AP1roG and pair coupled cluster doubles

Take 2N electrons in N + V real orthonormal spatial orbitals, with the spin-free Hamiltonian

H = Σ_pq h_pq Σ_σ c†_pσ c_qσ + ½ Σ_pqrs (pq|rs) Σ_σσ′ c†_pσ c†_rσ′ c_sσ′ c_qσ.   (1)

The two-electron integrals are in chemists' notation. Define J_pq = (pp|qq), K_pq = (pq|qp) = (pq|pq) and W_pq = 2J_pq − K_pq, so that J_pp = K_pp = W_pp. The pair operators are P†_p = c†_p↑ c†_p↓ and P_p = c_p↓ c_p↑. Operators of different orbitals commute, and (P†_p)² = P_p² = 0.

The reference determinant is |0⟩ = Π_i P†_i |vac⟩. Indices i, j label its N occupied orbitals, a, b the V virtual orbitals, and p, q, r, s any orbital. A sum runs over the whole range of its index unless a restriction is shown. The orbitals are held fixed and need not be Hartree–Fock orbitals.

Problem 1. The Hamiltonian between paired determinants

The seniority of a determinant is its number of singly occupied orbitals. Find an operator that has the same matrix elements as H between determinants of seniority zero.

Solution. In such determinants n_p = P†_p P_p is 0 or 1, and orbital p holds 2n_p electrons. A term of (1) can connect two of them only if it changes every occupation by an even number, so each orbital label must occur in it an even number of times.

The one-electron part then gives 2h_pp n_p, and the two-electron term with four equal labels gives K_pp n_p. For each ordered pair p ≠ q three terms remain. The Coulomb term (pp|qq) gives ½J_pq(2n_p)(2n_q). The exchange term (pq|qp) contributes for σ = σ′ and gives −K_pq n_p n_q. The term (pq|pq) contributes for σ ≠ σ′ and moves a whole pair, giving K_pq P†_p P_q. Hence

H_pair = Σ_p (2h_pp + K_pp) n_p + Σ_(p≠q) W_pq n_p n_q + Σ_(p≠q) K_pq P†_p P_q.   (2)

The first two sums are diagonal. The third connects determinants that differ by the position of one pair, and it carries no sign because the pair operators commute.

Problem 2. The geminal product as an exponential

The antisymmetric product of one-reference-orbital geminals, AP1roG, is

|Ψ⟩ = Π_i (P†_i + Σ_a t_ia P†_a) |vac⟩.   (3)

Each factor creates a two-electron function, or geminal, that contains one occupied orbital of the reference. Show that |Ψ⟩ is the wavefunction of pair coupled cluster doubles (pCCD),

|Ψ⟩ = exp(T)|0⟩,   T = Σ_ia t_ia P†_a P_i,   (4)

and find its determinant coefficients.

Solution. Put B†_i = Σ_a t_ia P†_a and T_i = B†_i P_i. The T_i commute with each other, since they contain annihilators of occupied orbitals and creators of virtual ones. Also T_i² = 0, because P_i² = 0. Therefore

exp(T) = Π_i exp(T_i) = Π_i (1 + T_i).

The factor 1 + T_i commutes with P†_j for j ≠ i and can be placed directly before P†_i:

exp(T)|0⟩ = Π_i (P†_i + B†_i P_i P†_i) |vac⟩.

No other factor touches orbital i, so P_i P†_i acts on a state in which that orbital is empty and equals 1 there. This is (3).

Now multiply out the product. The reference has coefficient 1. The determinant |ia⟩ = P†_a P_i|0⟩ has coefficient t_ia. For i ≠ j and a ≠ b, the determinant |ia,jb⟩ = P†_a P_i P†_b P_j|0⟩ arises in two ways, since either geminal can supply the pair in a. Thus

⟨ia,jb|Ψ⟩ = t_ia t_jb + t_ib t_ja.   (5)

In general every assignment of the emptied orbitals to the filled virtual ones contributes with a plus sign. The coefficient is the permanent of the corresponding submatrix of t.

Problem 3. The projected equations

Determine E and the NV amplitudes by requiring that (H − E)|Ψ⟩ be orthogonal to |0⟩ and to every |ia⟩. Show that these conditions are the coupled cluster equations, and write them in terms of the integrals.

Solution. Since T†|0⟩ = 0 and T†|ia⟩ = t_ia|0⟩ for real amplitudes,

⟨0|exp(−T) = ⟨0|,   ⟨ia|exp(−T) = ⟨ia| − t_ia⟨0|.

The coupled cluster energy ⟨0|exp(−T) H exp(T)|0⟩ is therefore E = ⟨0|H|Ψ⟩, and the coupled cluster residual is

R_ia = ⟨ia|exp(−T) H exp(T)|0⟩ = ⟨ia|H|Ψ⟩ − E t_ia.

Setting R_ia = 0 is the required projection. In the same orbitals, AP1roG and pCCD thus have the same wavefunction, equations and energy.

All the bras and |Ψ⟩ have seniority zero, so H may be replaced by (2). Introduce the diagonal Fock elements f_p = h_pp + Σ_j W_pj. The diagonal element of (2) in the reference is E_ref = Σ_i (h_ii + f_i), and one pair move connects |0⟩ to each |ia⟩. Hence

E = E_ref + Σ_ia K_ia t_ia.   (6)

From |ia⟩ there are four kinds of move. The pair in a can return to i, giving |0⟩, or go to another virtual orbital b, giving |ib⟩. A pair in j ≠ i can go to i, giving |ja⟩, or to b ≠ a, giving |ia,jb⟩. Write the diagonal element of |ia⟩ as E_ref + Δ_ia. With (5) and (6),

R_ia = K_ia + Δ_ia t_ia + Σ_(b≠a) K_ab t_ib + Σ_(j≠i) K_ij t_ja
   + Σ_(j≠i, b≠a) K_jb (t_ia t_jb + t_ib t_ja) − t_ia Σ_jb K_jb t_jb.   (7)

Determinants with three or more displaced pairs are not reached by one move from |ia⟩. The equations are therefore quadratic in the amplitudes for any N.

Problem 4. Working equations and their cost

Remove the restrictions on the sums in (7), and count the operations needed to evaluate all residuals.

Solution. Moving a pair from i to a changes the diagonal part of (2) by

Δ_ia = 2h_aa + K_aa − 2h_ii − K_ii + 2Σ_(j≠i) (W_aj − W_ij).

The definition of f gives h_aa + Σ_(j≠i) W_aj = f_a − W_ia and h_ii + Σ_(j≠i) W_ij = f_i − K_ii. Thus

Δ_ia = 2(f_a − f_i) − 2(2J_ia − K_ia) + K_aa + K_ii.

Multiplied by t_ia, the last two terms are the missing members b = a and j = i of the two linear sums in (7).

For the quadratic terms define u_a = Σ_j K_ja t_ja and w_i = Σ_b K_ib t_ib. A double sum with j ≠ i and b ≠ a equals the full sum, minus row i, minus column a, plus the element ia that has been removed twice:

Σ_(j≠i, b≠a) K_jb t_jb = Σ_jb K_jb t_jb − u_a − w_i + K_ia t_ia,

Σ_(j≠i, b≠a) K_jb t_ib t_ja = Σ_jb K_jb t_ja t_ib − (u_a + w_i) t_ia + K_ia t_ia².

The full sum in the first line, multiplied by t_ia, cancels the last term of (7). Collecting the rest gives the working equations

0 = K_ia + 2(f_a − f_i − Σ_j K_ja t_ja − Σ_b K_ib t_ib) t_ia
   − 2(2J_ia − K_ia − K_ia t_ia) t_ia
   + Σ_b K_ab t_ib + Σ_j K_ij t_ja + Σ_jb K_jb t_ja t_ib.   (8)

Take h_pp, J_pq and K_pq as given in the chosen orbitals. Forming all u_a and w_i, and then the first two lines of (8), takes a number of operations proportional to NV. The two linear sums take NV² and N²V multiplications. The double sum is done in two stages,

Y_ij = Σ_b t_ib K_jb,   Σ_jb K_jb t_ja t_ib = Σ_j Y_ij t_ja,

each with N²V multiplications. One evaluation of all residuals thus needs NV² + 3N²V multiplications, plus terms of order NV. The cost is cubic in the system size when N and V grow in proportion.

Problem 5. Integrals for a Hubbard ring

Consider six electrons on a ring of six sites ℓ = 0, …, 5. The one-electron matrix has elements −τ between neighbouring sites and zero otherwise, and a doubly occupied site costs an energy U. Take τ > 0 and U > 0. For an angle 0 ≤ θ ≤ π/6 put

α = [1 + 2cos θ]/(3√2),
β = [1 + 2cos(θ − 2π/3)]/(3√2),
γ = [1 + 2cos(θ + 2π/3)]/(3√2).

Let the occupied orbitals, centred on three alternate bonds, have the site coefficients

φ_1 = (α, α, β, γ, γ, β),
φ_2 = (γ, β, α, α, β, γ),
φ_3 = (β, γ, γ, β, α, α),

and let the virtual orbitals be χ_m(ℓ) = (−1)^ℓ φ_m(ℓ). Verify orthonormality and find the quantities that enter (6) and (8).

Solution. The addition theorems give

α + β + γ = 1/√2,   α² + β² + γ² = ½,   αβγ = (cos 3θ − 1)/(27√2).

The first two imply αβ + βγ + γα = 0. Each orbital therefore has norm 1, and two different φ, or two different χ, have overlap 2(αβ + βγ + γα) = 0. In the overlap of a φ with a χ the six terms cancel in pairs.

For an occupied orbital, h_ii = −2τ(α² + γ² + 2αβ + 2βγ) = −2τ(α − γ)². The alternating sign reverses this for a virtual orbital, so

h_ii = −ε,   h_aa = ε,   ε = (4τ/3) sin²(θ + π/3).

The on-site interaction gives J_pq = K_pq = U Σ_ℓ ψ_p(ℓ)² ψ_q(ℓ)², where ψ_p is any of the six orbitals. Since χ_m² = φ_m² at every site, there are two values: k = 2U(α⁴ + β⁴ + γ⁴) for orbitals on the same bond, and g = 2U(α²β² + β²γ² + γ²α²) for orbitals on different bonds. The relations above reduce them to

g = (2U/27)(1 − cos 3θ),   k = U/2 − 2g.

It follows that f_i = −ε + U/2, f_a = ε + U/2 and E_ref = −6ε + 3U/2.

At θ = 0 the orbitals are the bonding and antibonding orbitals of three separate two-site bonds. At θ = π/6 the hopping energy of the reference is −8τ. This is the energy of the filled one-electron levels −2τ, −τ, −τ, so the reference is then the nondegenerate ground state of the ring at U = 0.

Problem 6. The amplitude equations of the ring

Reduce the nine equations (8) to two, and show that they have a real solution that vanishes as U → 0.

Solution. The integrals in (8) are unchanged by any permutation of the three bonds. We therefore set t_ia = x when i and a belong to the same bond and t_ia = y otherwise. Then u_a = w_i = kx + 2gy, and

E = −6ε + 3U/2 + 3(kx + 2gy).   (9)

Each block of K is the same 3 × 3 matrix, with diagonal k and off-diagonal g, and it commutes with t. The last line of (8) becomes 2Kt + Kt². The diagonal and off-diagonal elements of Kt are kx + 2gy and gx + (k + g)y. Those of Kt² are k(x² + 2y²) + 2g(2xy + y²) and g(x² + 2y²) + (k + g)(2xy + y²). With J_ia = K_ia and f_a − f_i = 2ε, the two kinds of equation are

0 = k + 4εx − kx² + 4gy(1 − x) + 2(k + g)y²,   (10)

0 = g(1 + x)² + 2Dy + (k − 3g)y²,   (11)

where D = 2ε + k + (g − k)x. The root of (11) that vanishes with g is

y = −g(1 + x)² / [D + √(D² − (k − 3g)g(1 + x)²)].   (12)

In the stated range of θ we have g ≤ 2U/27 and hence k > 4g. For −1 ≤ x ≤ 0 we also have D > k, so the square root is real and −g/k ≤ y ≤ 0.

Insert (12) in (10). At x = −1 the right side is −4ε < 0, and at x = 0 it is at least k − 4g²/k > 0. There is therefore a root with −1 < x < 0, and by (9) it gives E < E_ref. As U → 0, equation (10) tends to 4εx = 0, so x and y both vanish.

Problem 7. The energy of the ring and its dependence on the orbitals

Solve the equations in closed form at θ = 0 and find dE/dθ there. Then evaluate the energy at θ = 0, π/12 and π/6 for U/τ = 2, 4 and 8.

Solution. At θ = 0 we have g = y = 0, k = U/2 and ε = τ. Equation (10) gives kx = 2ε − √(4ε² + k²), so

E(0) = (3/2)[U − √(U² + 16τ²)].

This is three times the lower eigenvalue of (2) for one pair on a single bond, a 2 × 2 matrix with diagonal elements U/2 ∓ 2τ and off-diagonal element U/2.

For small θ, the quantities g, y and k − U/2 are of order θ², whereas ε = τ + 2τθ/√3 + O(θ²). Thus E = 3U/2 − 3√(4ε² + U²/4) + O(θ²), and

dE/dθ = −16√3 τ²/√(U² + 16τ²)   at θ = 0.

The slope is negative for every finite U. Spreading the orbitals slightly beyond their own bonds therefore lowers E.

Solving (10) with (12) on the interval −1 < x < 0 and inserting the result in (9) gives the following values.

U/τ   θ      x      y      E_ref/τ      E/τ
2   0      -0.2361   0   -3.000   -3.708
2   π/12   -0.1776   -0.0041   -4.464   -4.952
2   π/6    -0.1278   -0.0164   -5.000   -5.284
4   0      -0.4142   0   0   -2.485
4   π/12   -0.3274   -0.0040   -1.464   -3.260
4   π/6    -0.2431   -0.0196   -2.000   -3.061
8   0      -0.6180   0   6.000   -1.416
8   π/12   -0.5285   -0.0024   4.536   -1.258
8   π/6    -0.4236   -0.0153   4.000   0.368

The three orbital sets span the same one-electron space, yet they give different energies: the AP1roG energy depends on the orbitals in which the electrons are paired. The reference energy is lowest at θ = π/6 for every U, because ε is largest there. Among the three sets, the correlated energy is lowest at θ = π/6 for U/τ = 2, at θ = π/12 for U/τ = 4, and at θ = 0 for U/τ = 8. Over these values, stronger repulsion favours geminals that are more closely confined to single bonds.

The angle θ runs continuously from 0 to π/6 in the figure, which shows the energy (9) at fixed U/τ = 2, 4 and 8. Each curve starts with a negative slope and passes through a minimum, which moves to smaller θ as U grows. Even for U/τ = 8 the minimum lies between θ = 0 and π/12, so the best orbitals of this family still spread beyond their own bonds.

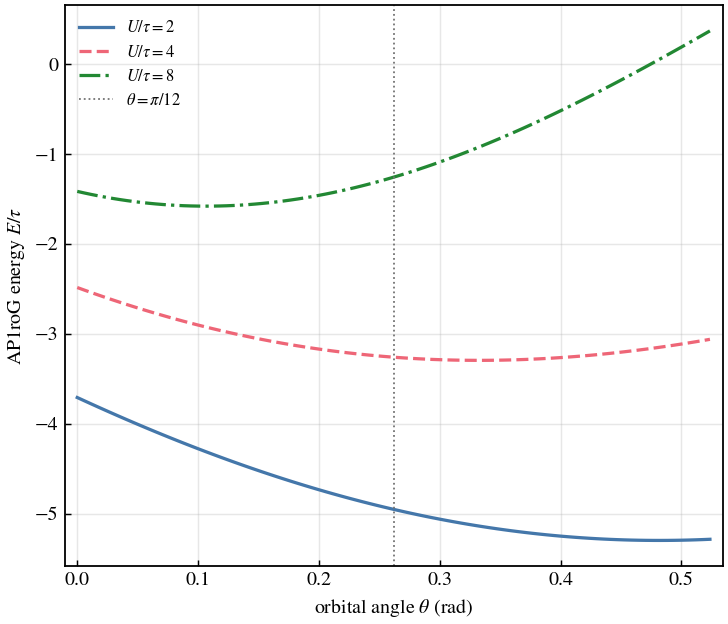

